\section*{Bounds on the centre-to-edge potential drop in a resistive seed}

The potential drop in a seed layer follows from the distribution of plating current, and that distribution depends on the kinetics. I bracket the drop from two current densities, the value at the centre and the average over the wafer, for every axisymmetric profile that does not decrease towards the rim. I then solve the Tafel case in closed form and place its drop inside the bracket.

\subsection*{Premises and signs}

The seed is a disc of radius $R$ with uniform sheet resistance $R_s=\rho/d$, where $\rho$ is its resistivity and $d$ its thickness. I take the instant at which plating starts, so the deposit adds no conductance yet. The metal potential $\phi(r)$ is uniform through the thickness, and the contact is an equipotential ring at $r=R$. The current is steady and axisymmetric.

I count the cathodic current density $i(r)\ge 0$ as positive. Conventional current then passes from the electrolyte into the seed and leaves through the rim. Let $K(r)$ be the outward sheet current, in amperes per metre of circumference. The profile $i$ is finite and nondecreasing on $0\le r\le R$, jumps allowed. Such a function is bounded and integrable. I write
\begin{equation}
i_c=i(0),\qquad
\bar i=\frac{2}{R^2}\int_0^R i(r)\,r\,dr,\qquad
\Delta\phi=\phi(0)-\phi(R).
\label{defs}
\end{equation}
The claim is
\begin{equation}
\frac{i_cR_sR^2}{4}\;\le\;\Delta\phi\;\le\;\frac{\bar i R_sR^2}{4}.
\label{claim}
\end{equation}

\subsection*{From current balance to the drop}

In the steady state, the current crossing the circle of radius $r$ equals the current collected inside it:
\begin{equation}
2\pi r K(r)=\int_0^r i(r')\,2\pi r'\,dr'.
\label{balance}
\end{equation}
Ohm's law in the sheet reads
\begin{equation}
K(r)=-\frac{1}{R_s}\frac{d\phi}{dr}.
\label{ohm}
\end{equation}
Because $i\le i(R)$, the balance gives $K(r)\le i(R)\,r/2$. The sheet current therefore vanishes at the centre, and $\phi(0)$ is finite. I integrate Ohm's law from centre to rim and insert the balance:
\begin{equation}
\Delta\phi=R_s\int_0^R K(r)\,dr
=R_s\int_0^R\frac{1}{r}\int_0^r i(r')\,r'\,dr'\,dr.
\label{double}
\end{equation}
The integrand is nonnegative, so Tonelli's theorem lets me exchange the order of integration. For fixed $r'$ the outer variable runs from $r'$ to $R$, and $\int_{r'}^R dr/r=\ln(R/r')$. Hence
\begin{equation}
\Delta\phi=R_s\int_0^R i(r)\,r\ln\frac{R}{r}\,dr.
\label{weight}
\end{equation}
The weight $r\ln(R/r)$ is positive for $0<r<R$. Its integral follows by parts:
\begin{equation}
\int_0^R r\ln\frac{R}{r}\,dr
=\left[\frac{r^2}{2}\ln\frac{R}{r}\right]_0^R+\int_0^R\frac{r}{2}\,dr
=\frac{R^2}{4}.
\label{quarter}
\end{equation}
The bracketed term vanishes at both ends, since $r^2\ln(R/r)\to0$ as $r\to0$. A uniform current density $i$ thus produces the drop $iR_sR^2/4$, which fixes the factor in both bounds.

\subsection*{Lower bound}

A nondecreasing profile satisfies $i(r)\ge i_c$ at every radius. The weight in \eqref{weight} is nonnegative, so replacing $i(r)$ by $i_c$ cannot raise the integral:
\begin{equation}
\Delta\phi\ge R_s i_c\int_0^R r\ln\frac{R}{r}\,dr=\frac{i_cR_sR^2}{4}.
\label{lower}
\end{equation}

\subsection*{Upper bound}

Here I compare averages over inner discs. Let $m(r)$ be the mean current density inside radius $r$. With $r'=rt$,
\begin{equation}
m(r)=\frac{2}{r^2}\int_0^r i(r')\,r'\,dr'
=2\int_0^1 i(rt)\,t\,dt .
\label{mean}
\end{equation}
For each fixed $t$, the value $i(rt)$ does not decrease as $r$ grows. Therefore $m(r)$ does not decrease either, and
\begin{equation}
m(r)\le m(R)=\bar i .
\label{meanbound}
\end{equation}
This step needs no derivative of $i$, so it covers profiles with jumps. The inner integral in \eqref{double} is $r^2m(r)/2$, which gives
\begin{equation}
\Delta\phi=\frac{R_s}{2}\int_0^R r\,m(r)\,dr
\le\frac{R_s\bar i}{2}\int_0^R r\,dr
=\frac{\bar iR_sR^2}{4}.
\label{upper}
\end{equation}
Together, \eqref{lower} and \eqref{upper} prove \eqref{claim}.

In terms of the total cell current $I=\pi R^2\bar i$, the upper bound becomes
\begin{equation}
\Delta\phi\le\frac{R_sI}{4\pi}.
\label{total}
\end{equation}
At fixed total current and sheet resistance, this bound does not depend on the wafer radius. To keep the drop at or below a chosen value $V$, it is sufficient to require $\bar iR_sR^2/4\le V$.

The monotonicity premise sets the direction of both inequalities. If $i$ is instead nonincreasing, then $i(r)\le i_c$ and $m(r)\ge\bar i$, and the same steps give $\bar iR_sR^2/4\le\Delta\phi\le i_cR_sR^2/4$.

\subsection*{The bracket cannot be narrowed}

I now ask whether knowing both $i_c$ and $\bar i$ permits a tighter bracket. Take $\bar i>i_c$ and a step profile, with $i=i_c$ for $r\le r_0$ and $i=i_h$ for $r_0<r\le R$. Put $x=r_0^2/R^2$, with $0<x<1$. The average fixes the outer value:
\begin{equation}
\bar i=xi_c+(1-x)i_h
\quad\Longrightarrow\quad
i_h-i_c=\frac{\bar i-i_c}{1-x}>0 .
\label{step}
\end{equation}
The profile is therefore admissible. Integration by parts up to $r_0$ gives the weight of the inner disc,
\begin{equation}
\int_0^{r_0}r\ln\frac{R}{r}\,dr
=\frac{r_0^2}{2}\ln\frac{R}{r_0}+\frac{r_0^2}{4}
=\frac{R^2}{4}\,x(1-\ln x).
\label{inner}
\end{equation}
The outer ring has the remaining weight, $R^2/4$ times $1-x+x\ln x$. I write the profile as $i_c$ everywhere plus $i_h-i_c$ on the ring and insert it in \eqref{weight}:
\begin{equation}
\Delta\phi=\frac{R_sR^2}{4}\left[i_c+(\bar i-i_c)\,g(x)\right],
\qquad g(x)=1+\frac{x\ln x}{1-x}.
\label{sharp}
\end{equation}
As $x\to0$, $x\ln x\to0$ and $g\to1$. As $x\to1$, $\ln x/(1-x)\to-1$ and $g\to0$. The drop thus approaches the upper bound when the low-current disc shrinks to the centre, and the lower bound when the excess current is pushed to the rim. Since $g$ is continuous, every value strictly between the bounds is reached. Hence no narrower bracket in $i_c$ and $\bar i$ holds for all nondecreasing profiles.

\subsection*{Which kinetic laws give a nondecreasing profile}

Let the electrolyte just outside the double layer have a uniform potential $\phi_s$, and let the same law hold at every radius:
\begin{equation}
i(r)=f\bigl(\phi_s-\phi(r)\bigr),
\label{law}
\end{equation}
where $f$ is nonnegative and nondecreasing. From \eqref{balance}, $i\ge0$ implies $K\ge0$. By \eqref{ohm}, $\phi$ then does not increase with $r$. The argument of $f$ does not decrease outwards, and neither does $i$. Every axisymmetric solution with such a law therefore satisfies \eqref{claim}, whatever the form of $f$. If the law or the solution potential varies with radius, I have to establish the monotonicity of $i$ separately; once it holds, the bounds follow without further use of the kinetics.

\subsection*{Tafel kinetics in closed form}

For Tafel kinetics $f$ is an exponential. With cathodic transfer coefficient $\alpha$, elementary charge $e$ and temperature $T$, I define
\begin{equation}
b=\frac{k_BT}{\alpha e},\qquad
u(r)=\frac{\phi(0)-\phi(r)}{b},\qquad
i(r)=i_c\,e^{u(r)} .
\label{tafel}
\end{equation}
Here $b$ is the potential change that multiplies the current by $e^1$ (the base of natural logarithms), and $i_c>0$. Since $K=(b/R_s)\,du/dr$, the current balance becomes
\begin{equation}
w(r)\equiv r\frac{du}{dr}=\lambda\int_0^r e^{u(r')}r'\,dr',
\qquad \lambda=\frac{R_si_c}{b}.
\label{w}
\end{equation}
Let $y=\lambda r^2e^u$. Differentiation gives
\begin{equation}
r\frac{dw}{dr}=y,\qquad
r\frac{dy}{dr}=(2+w)\,y=(2+w)\,r\frac{dw}{dr}.
\label{pair}
\end{equation}
The second relation integrates to $y=2w+w^2/2$, because $y$ and $w$ both vanish at $r=0$. Thus
\begin{equation}
r\frac{dw}{dr}=\frac{w(4+w)}{2}
\quad\Longrightarrow\quad
\frac{d}{dr}\ln\frac{w}{4+w}=\frac{4}{w(4+w)}\frac{dw}{dr}=\frac{2}{r}.
\label{separate}
\end{equation}
So $w/(4+w)$ is proportional to $r^2$. Near the centre $u\to0$, and \eqref{w} gives $w/r^2\to\lambda/2$, which sets the constant to $\lambda/8$. Solving for $w$ and integrating $du/dr=w/r$ from $u(0)=0$, I obtain
\begin{equation}
w=\frac{\lambda r^2/2}{1-\lambda r^2/8},\qquad
u=-2\ln\left(1-\frac{\lambda r^2}{8}\right).
\label{solution}
\end{equation}
Since $w$ is positive and finite for $0<r\le R$, the ratio $w/(4+w)$ is below one, and so is $s=\lambda R^2/8$.

The average current density is the controlled quantity, so I eliminate $i_c$. Equation \eqref{balance} at the rim gives $w(R)=R_s\bar iR^2/(2b)$. Define
\begin{equation}
p=\frac{R_s\bar iR^2}{8b}.
\label{p}
\end{equation}
Then $p=w(R)/4=s/(1-s)$, so $s=p/(1+p)$ and $1-s=1/(1+p)$. Because $i_c/\bar i=s/p$,
\begin{equation}
i_c=\frac{\bar i}{1+p},\qquad
i(R)=\frac{i_c}{(1-s)^2}=\bar i\,(1+p),\qquad
\Delta\phi=2b\ln(1+p).
\label{final}
\end{equation}
In these variables the lower and upper bounds are $2bp/(1+p)$ and $2bp$. Their order can be checked directly: in
\begin{equation}
\ln(1+p)=\int_0^p\frac{dq}{1+q}
\label{log}
\end{equation}
the integrand lies between $1/(1+p)$ and $1$. Hence $p/(1+p)\le\ln(1+p)\le p$, in agreement with \eqref{claim}.

\subsection*{Numerical illustration: Tafel nickel plating}

I take a model nickel-plating cell with a wafer diameter of 150 mm, plated out to the contact ring, and a metal seed 50 nm thick. The average cathodic current density is 10 mA/cm$^2$ and the temperature is 323 K. The seed resistivity is assumed to be 100 $\Omega\,$nm, and the cathodic transfer coefficient is assumed to be 0.5. The results belong to this model.

The sheet resistance is $R_s=\rho/d=$ 2 $\Omega$, and the kinetic scale is $b=$ 55.7 mV. Equation \eqref{p} gives $p=$ 2.53. From \eqref{final}, the current density is 2.84 mA/cm$^2$ at the centre and 35.3 mA/cm$^2$ at the rim.

The lower bound, computed from the centre value, is 79.8 mV. The upper bound, computed from the average, is 281 mV. The Tafel solution gives $\Delta\phi=$ 140 mV, which lies between them. The upper bound uses the average current density, the sheet resistance and the radius; the assumed transfer coefficient does not enter it.

The plot below shows the Tafel drop and its two bounds against the average current density, with the wafer diameter held at 150 mm, the seed thickness at 50 nm, and the temperature, resistivity and transfer coefficient also at the values above. The three curves merge at small current and then separate: the upper bound rises linearly, the Tafel drop bends below it, and the lower bound levels off towards $2b=$ 111 mV.

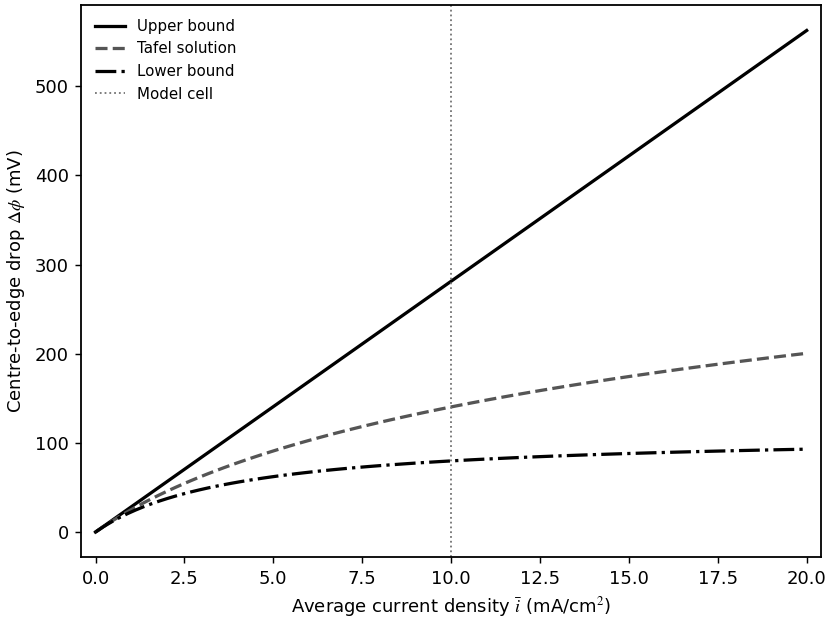

